\section*{Swelling of a copper film by coalescence of hydrogen bubbles}

\subsection*{Problem}

A copper film has thickness $h_0=5000\,\mathrm{nm}$ when free of bubbles. It is implanted with hydrogen and annealed in vacuum at $T=600\,\mathrm{K}$. The retained dose, counted in hydrogen atoms, is $\Phi=5.0 \times 10^{16}\,\mathrm{cm^{-2}}$, spread uniformly through the film. Initially the gas sits in equal bubbles of radius $r_0=50\,\mathrm{nm}$, in equilibrium at $T$. The bubbles then meet and merge.

Use the following model; all results are those of the model.
\begin{enumerate}
\item All hydrogen is in the bubbles, as a classical ideal gas of $\mathrm{H_2}$ molecules. None dissolves, dissociates or leaves the film. The temperature is constant.
\item The bubble wall has an isotropic surface energy, assumed to be $\gamma=1.5\,\mathrm{J\,m^{-2}}$, independent of radius and pressure. The surface stress is taken equal to $\gamma$.
\item The ambient pressure is zero and the film carries no applied or residual stress. Bubbles are spheres and do not interact until they merge.
\item The flat free surface supplies and absorbs vacancies. Each copper atom occupies an assumed volume $\Omega=0.012\,\mathrm{nm^3}$. Vacancies in transit are dilute and are not counted in the film volume.
\item The substrate fixes the area of the film.
\end{enumerate}
For the elastic estimate in (b), treat the solid as an infinite, isotropic, linear medium with the Voigt shear modulus $\mu=(C_{11}-C_{12}+3C_{44})/5$. The compiled room-temperature values for copper (Blaschke) are $C_{11}=168.3\,\mathrm{GPa}$, $C_{12}=121.2\,\mathrm{GPa}$ and $C_{44}=75.7\,\mathrm{GPa}$; they are assumed to apply at $T$. Elsewhere treat the solid as rigid.

Conventions: the swelling $S$ is the total bubble volume divided by the volume of solid. The concentration $c_g$ of gas molecules and the number density $N$ of bubbles also refer to unit volume of solid.

\begin{enumerate}
\item[(a)] Derive the equilibrium condition of a bubble. Find the pressure, gas content and number density of the initial bubbles.
\item[(b)] Find the equilibrium radius of a merged bubble. For a pair of initial bubbles, find the volume gain, the part of it that elastic strain could supply, the number of vacancies absorbed and the change in free energy.
\item[(c)] Derive the swelling. Evaluate it and the thickness gain, initially and after all bubbles have merged in groups of $m=16$.
\item[(d)] Find the swelling when a fraction $f=0.5$ of the initial bubbles has merged in such groups and the rest is unchanged.
\item[(e)] At another moment the film is $100\,\mathrm{nm}$ thicker than $h_0$. Which mean radius does this reading fix, and what is $f$ for a population of the kind in (d)?
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) One bubble in equilibrium}

Take a bubble of radius $r$ and volume $V=4\pi r^3/3$ holding $n$ molecules. It grows when copper atoms pass from its wall to the free surface, that is, when vacancies pass the other way. This transfer changes neither the number of copper atoms nor the area of the free surface. The part of the Helmholtz free energy that depends on the bubble is therefore wall plus gas:
\begin{equation}
F(n,r)=4\pi\gamma r^2+nk_BT\left[\ln\frac{n}{qV}-1\right].
\label{eq:F}
\end{equation}
Here $q(T)$ is the partition function of one molecule per unit volume, internal states included; it drops out of every result. The gas pressure is $p=nk_BT/V$. At fixed $n$ and $T$,
\begin{equation}
\frac{\partial F}{\partial r}=8\pi\gamma r-\frac{3nk_BT}{r},
\qquad
\frac{\partial F}{\partial V}=\frac{2\gamma}{r}-p .
\label{eq:dF}
\end{equation}
The second derivative, $\partial^2F/\partial r^2=8\pi\gamma+3nk_BT/r^2$, is positive, so the single stationary point is the minimum. There
\begin{equation}
p=\frac{2\gamma}{r},
\qquad
n=\frac{8\pi\gamma r^2}{3k_BT}.
\label{eq:eq}
\end{equation}
The gas content of an equilibrium bubble is proportional to its wall area, and the wall energy is $4\pi\gamma r^2=\frac32nk_BT$. The gas pressure balances the surface stress, so the surrounding solid carries no load.

With $k_BT=8.28 \times 10^{-21}\,\mathrm{J}$, the initial bubbles have
\begin{equation}
p_0=\frac{2\times 1.5\,\mathrm{J\,m^{-2}}}{5.00 \times 10^{-8}\,\mathrm{m}}=60\,\mathrm{MPa},
\end{equation}
\begin{equation}
n_0=\frac{8\pi\,(1.5\,\mathrm{J\,m^{-2}})\,(5.00 \times 10^{-8}\,\mathrm{m})^2}{3\,(8.28 \times 10^{-21}\,\mathrm{J})}=3.79 \times 10^{6}.
\end{equation}
Two atoms make one molecule, so
\begin{equation}
c_g=\frac{\Phi}{2h_0}=\frac{5.00 \times 10^{20}\,\mathrm{m^{-2}}}{2\,(5.00 \times 10^{-6}\,\mathrm{m})}=5.00 \times 10^{25}\,\mathrm{m^{-3}},
\label{eq:cg}
\end{equation}
and the bubble density is $N_0=c_g/n_0=1.32 \times 10^{19}\,\mathrm{m^{-3}}$.

\subsubsection*{(b) Coalescence}

Let equilibrium bubbles of radii $r_i$ and contents $n_i$ merge into one, which returns to equilibrium at radius $R$. The gas is conserved: the new bubble holds $\sum_i n_i$ molecules. By \eqref{eq:eq}, content is proportional to radius squared, with the same factor for every bubble. Hence
\begin{equation}
R^2=\sum_i r_i^2 .
\label{eq:rule}
\end{equation}
The wall area is conserved. The volume increases, because $R$ exceeds each $r_i$:
\begin{equation}
R^3=\sum_i R\,r_i^2>\sum_i r_i^3 .
\end{equation}
The wall energy in \eqref{eq:F} is the same before and after. The gas density in equilibrium is $n/V=2\gamma/(k_BTr)$, so the gas from bubble $i$ expands by the factor $R/r_i$, and
\begin{equation}
\Delta F=-k_BT\sum_i n_i\ln\frac{R}{r_i}<0 .
\label{eq:DF}
\end{equation}
Coalescence lowers the free energy, and the net decrease comes from the entropy of the gas.

For two initial bubbles, $R=\sqrt2\,r_0=70.7\,\mathrm{nm}$. Split the process into two stages.

\paragraph{Stage 1: merging at fixed volume.}
No vacancies arrive. The pair becomes one sphere of radius $a=2^{1/3}r_0=63.0\,\mathrm{nm}$. The gas density is unchanged, so the pressure is still $p_0$, while the capillary pressure has fallen to $2\gamma/a$. The overpressure is
\begin{equation}
\Delta p=p_0-\frac{2\gamma}{a}=\left(1-2^{-1/3}\right)p_0=12.4\,\mathrm{MPa}.
\end{equation}
To reach equilibrium the volume must grow by the fraction $(R/a)^3-1=\sqrt2-1=0.414$.

\paragraph{Elastic response.}
At distance $\rho$ from the centre take the radial displacement $u=B/\rho^2$. It has zero divergence and zero curl, so it satisfies the equation of elastic equilibrium, and it vanishes at infinity. The radial stress is $\sigma_{\rho\rho}=2\mu\,du/d\rho=-4\mu B/\rho^3$, with tension positive. The wall condition $\sigma_{\rho\rho}(a)=-\Delta p$ gives $B=\Delta p\,a^3/(4\mu)$. To first order in $\Delta p/\mu$, and with $\mu=54.8\,\mathrm{GPa}$,
\begin{equation}
\left(\frac{\Delta V}{V}\right)_{\mathrm{el}}=\frac{3u(a)}{a}=\frac{3\Delta p}{4\mu}
=\frac{3\,(1.24 \times 10^{7}\,\mathrm{Pa})}{4\,(5.48 \times 10^{10}\,\mathrm{Pa})}=1.69 \times 10^{-4}.
\end{equation}
This is less than a thousandth of the required growth. The volume has to come from vacancies.

\paragraph{Stage 2: absorption of vacancies.}
A dilute vacancy concentration $c_v$ has chemical potential $k_BT\ln(c_v/c_v^0)$, where $c_v^0$ is the value in equilibrium with the flat surface. Absorbing one vacancy adds $\Omega$ to the bubble volume and $\Omega\,\partial F/\partial V$ to its free energy. Local equilibrium at the wall equates this energy to the chemical potential. By \eqref{eq:dF},
\begin{equation}
\frac{c_v}{c_v^0}=\exp\left[-\frac{\Omega}{k_BT}\left(p-\frac{2\gamma}{r}\right)\right].
\end{equation}
At the start of stage 2, $\Omega\,\Delta p=0.927\,\mathrm{meV}$ and $c_v/c_v^0=0.982$. The concentration at the wall lies below that at the free surface, so vacancies diffuse to the bubble until $p=2\gamma/r$. With $V_0=4\pi r_0^3/3$, the number absorbed is
\begin{equation}
n_v=\frac{(2\sqrt2-2)\,V_0}{\Omega}
=\frac{(2\sqrt2-2)\,(5.24 \times 10^{5}\,\mathrm{nm^3})}{0.012\,\mathrm{nm^3}}=3.61 \times 10^{7}.
\end{equation}

\paragraph{Free energy.}
In stage 1 the wall shrinks and the gas term stays fixed:
\begin{equation}
\Delta F_1=4\pi\gamma\,(a^2-2r_0^2)=\tfrac32\left(2^{2/3}-2\right)n_0k_BT=-0.619\,n_0k_BT .
\end{equation}
In stage 2 the wall regains its former area, and $2n_0$ molecules expand by the factor $\sqrt2$:
\begin{equation}
\Delta F_2=-\Delta F_1-n_0k_BT\ln2=-0.0742\,n_0k_BT .
\end{equation}
Both stages lower $F$. Their sum is $-n_0k_BT\ln2=-2.18 \times 10^{-14}\,\mathrm{J}$, in agreement with \eqref{eq:DF}.

\subsubsection*{(c) Swelling}

Let a solid volume $V_s$ contain equilibrium bubbles of radii $r_i$. Summing \eqref{eq:eq} over them gives the wall area per solid volume:
\begin{equation}
A=\frac{4\pi}{V_s}\sum_i r_i^2=\frac{3c_gk_BT}{2\gamma}=4.14 \times 10^{5}\,\mathrm{m^{-1}}.
\label{eq:A}
\end{equation}
Coalescence leaves $A$ unchanged. The swelling is
\begin{equation}
S=\frac{4\pi}{3V_s}\sum_i r_i^3=\frac{A\,r_{32}}{3},
\qquad
r_{32}\equiv\frac{\sum_i r_i^3}{\sum_i r_i^2}.
\end{equation}
Inserting \eqref{eq:A},
\begin{equation}
S=\frac{c_gk_BT}{2\gamma}\,r_{32}.
\label{eq:Sgen}
\end{equation}
For equal bubbles $r_{32}=r$, and
\begin{equation}
\boxed{S=\frac{c_gk_BT\,r}{2\gamma}}
\label{eq:S}
\end{equation}
These results hold under premises 1--4, once every bubble has regained equilibrium. Merging in groups of $m$ multiplies $r$ and $S$ by $\sqrt m$ and divides $N$ by $m$. Eliminating $r$ through $n=c_g/N$ and \eqref{eq:eq} gives the swelling in terms of the bubble density:
\begin{equation}
S=\frac12\left(\frac{3}{8\pi N}\right)^{1/2}\left(\frac{c_gk_BT}{\gamma}\right)^{3/2}.
\end{equation}

The film area is fixed, so the added volume appears as thickness. With \eqref{eq:cg},
\begin{equation}
\Delta h=Sh_0=\frac{\Phi k_BT}{4\gamma}\,r_{32}.
\label{eq:dh}
\end{equation}
At given dose and $r_{32}$, the thickness gain is independent of $h_0$.

Initially,
\begin{equation}
S_0=\frac{(5.00 \times 10^{25}\,\mathrm{m^{-3}})(8.28 \times 10^{-21}\,\mathrm{J})(5.00 \times 10^{-8}\,\mathrm{m})}{2\times 1.5\,\mathrm{J\,m^{-2}}}=0.690\,\%.
\end{equation}
After merging in groups of $m=16$, the radius is $r_1=\sqrt m\,r_0=200\,\mathrm{nm}$ and
\begin{equation}
S_1=\sqrt m\,S_0=2.76\,\%.
\end{equation}
The table collects both states. The spacing $d=[(1+S)/N]^{1/3}$ is the edge of a cube of film containing one bubble on average. The number of emptied lattice sites per molecule is $V/(n\Omega)=k_BTr/(2\gamma\Omega)$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Initial & Merged \\
\hline
Radius $r$ (nm) & $50$ & $200$ \\
Pressure $p$ (MPa) & $60$ & $15$ \\
Molecules per bubble $n$ & $3.79 \times 10^{6}$ & $6.07 \times 10^{7}$ \\
Bubble density $N$ ($\mathrm{m^{-3}}$) & $1.32 \times 10^{19}$ & $8.24 \times 10^{17}$ \\
Spacing $d$ (nm) & $424$ & $1080$ \\
Emptied sites per molecule & $11.5$ & $46.0$ \\
Swelling $S$ (\%) & $0.690$ & $2.76$ \\
Thickness gain $\Delta h$ (nm) & $34.5$ & $138$ \\
\hline
\end{tabular}
\end{center}

In both states $2r<d<h_0$: the bubbles fit into the film as separate spheres. The film thickens by a further $104\,\mathrm{nm}$ with no added gas. For this the free surface supplies $(\Delta h_1-\Delta h_0)/\Omega=8.63 \times 10^{17}\,\mathrm{cm^{-2}}$ vacancies. By \eqref{eq:DF}, the free energy per solid volume changes by $-\frac12c_gk_BT\ln m=-5.74 \times 10^{5}\,\mathrm{J\,m^{-3}}$.

Without a supply of vacancies, the rigid solid conserves $\sum_i r_i^3$ instead. The same mergers then give overpressured bubbles of radius $m^{1/3}r_0=126\,\mathrm{nm}$, and the swelling stays at $S_0$.

\subsubsection*{(d) Two sizes}

Since $n_i\propto r_i^2$, the radius $r_{32}=\sum_i n_ir_i/\sum_i n_i$ is the mean weighted by gas content. The fraction $f$ of the gas is in bubbles of radius $r_1$, the rest in bubbles of radius $r_0$. Thus
\begin{equation}
r_{32}=(1-f)\,r_0+f\,r_1=125\,\mathrm{nm},
\label{eq:mix}
\end{equation}
and \eqref{eq:Sgen} and \eqref{eq:dh} give $S=1.73\,\%$ and $\Delta h=86.3\,\mathrm{nm}$.

The number densities of the two classes are $(1-f)N_0$ and $fN_0/m$, so the mean radius by number is
\begin{equation}
\bar r=\frac{(1-f)\,r_0+(f/m)\,r_1}{1-f+f/m}=58.8\,\mathrm{nm}.
\end{equation}
Putting $\bar r$ into \eqref{eq:S} would give $0.812\,\%$, too small by a factor of $2.12$. The sign of this error is general. For $M$ bubbles,
\begin{equation}
M\sum_i r_i^3-\sum_i r_i^2\sum_j r_j=\sum_{i<j}(r_i-r_j)^2(r_i+r_j)\ge0 .
\end{equation}
Division by $M\sum_i r_i^2$ gives $r_{32}\ge\bar r$, with equality when all radii are equal.

The merged fraction $f$ runs from 0 to 1 in the figure, which shows the thickness gain for $m=16$ and $r_0=50\,\mathrm{nm}$ at the given dose and temperature. The gain \eqref{eq:dh} rises linearly from $34.5$ to $138\,\mathrm{nm}$, while the estimate with $\bar r$ in place of $r_{32}$ lies below it everywhere except at the two ends, where all bubbles are equal. The horizontal line marks the reading of $100\,\mathrm{nm}$ in (e), from which the estimate with $\bar r$ would give too large a merged fraction.

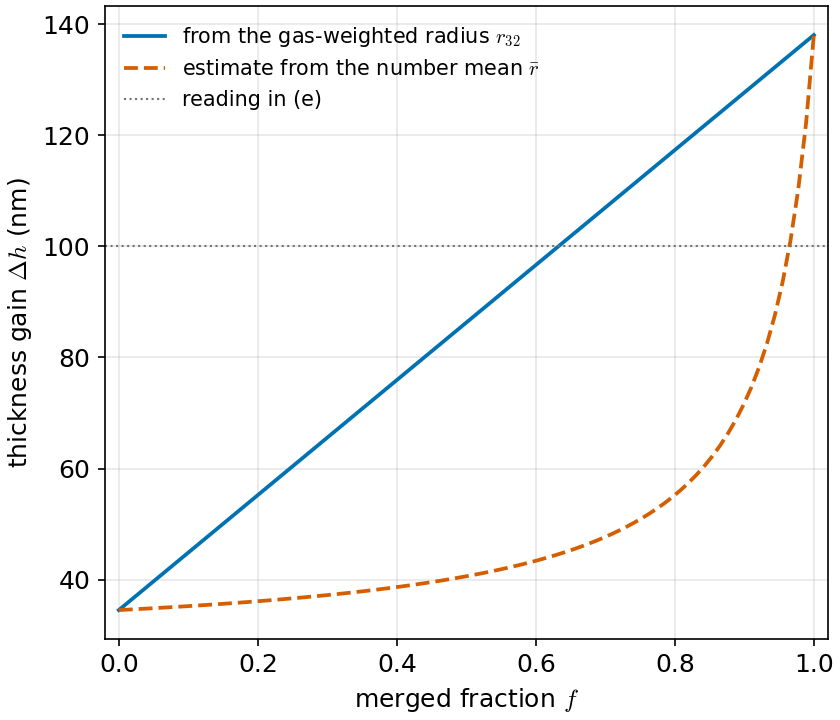

\subsubsection*{(e) Radius from a thickness reading}

By \eqref{eq:dh}, the thickness gain fixes the gas-weighted radius:
\begin{equation}
r_{32}=\frac{4\gamma\,\Delta h}{\Phi k_BT}
=\frac{4\,(1.5\,\mathrm{J\,m^{-2}})(1.00 \times 10^{-7}\,\mathrm{m})}{(5.00 \times 10^{20}\,\mathrm{m^{-2}})(8.28 \times 10^{-21}\,\mathrm{J})}
=145\,\mathrm{nm}.
\end{equation}
The swelling at that moment is $\Delta h/h_0=2\,\%$. For the two-size population, \eqref{eq:mix} gives the merged fraction
\begin{equation}
f=\frac{r_{32}-r_0}{r_1-r_0}=0.632.
\end{equation}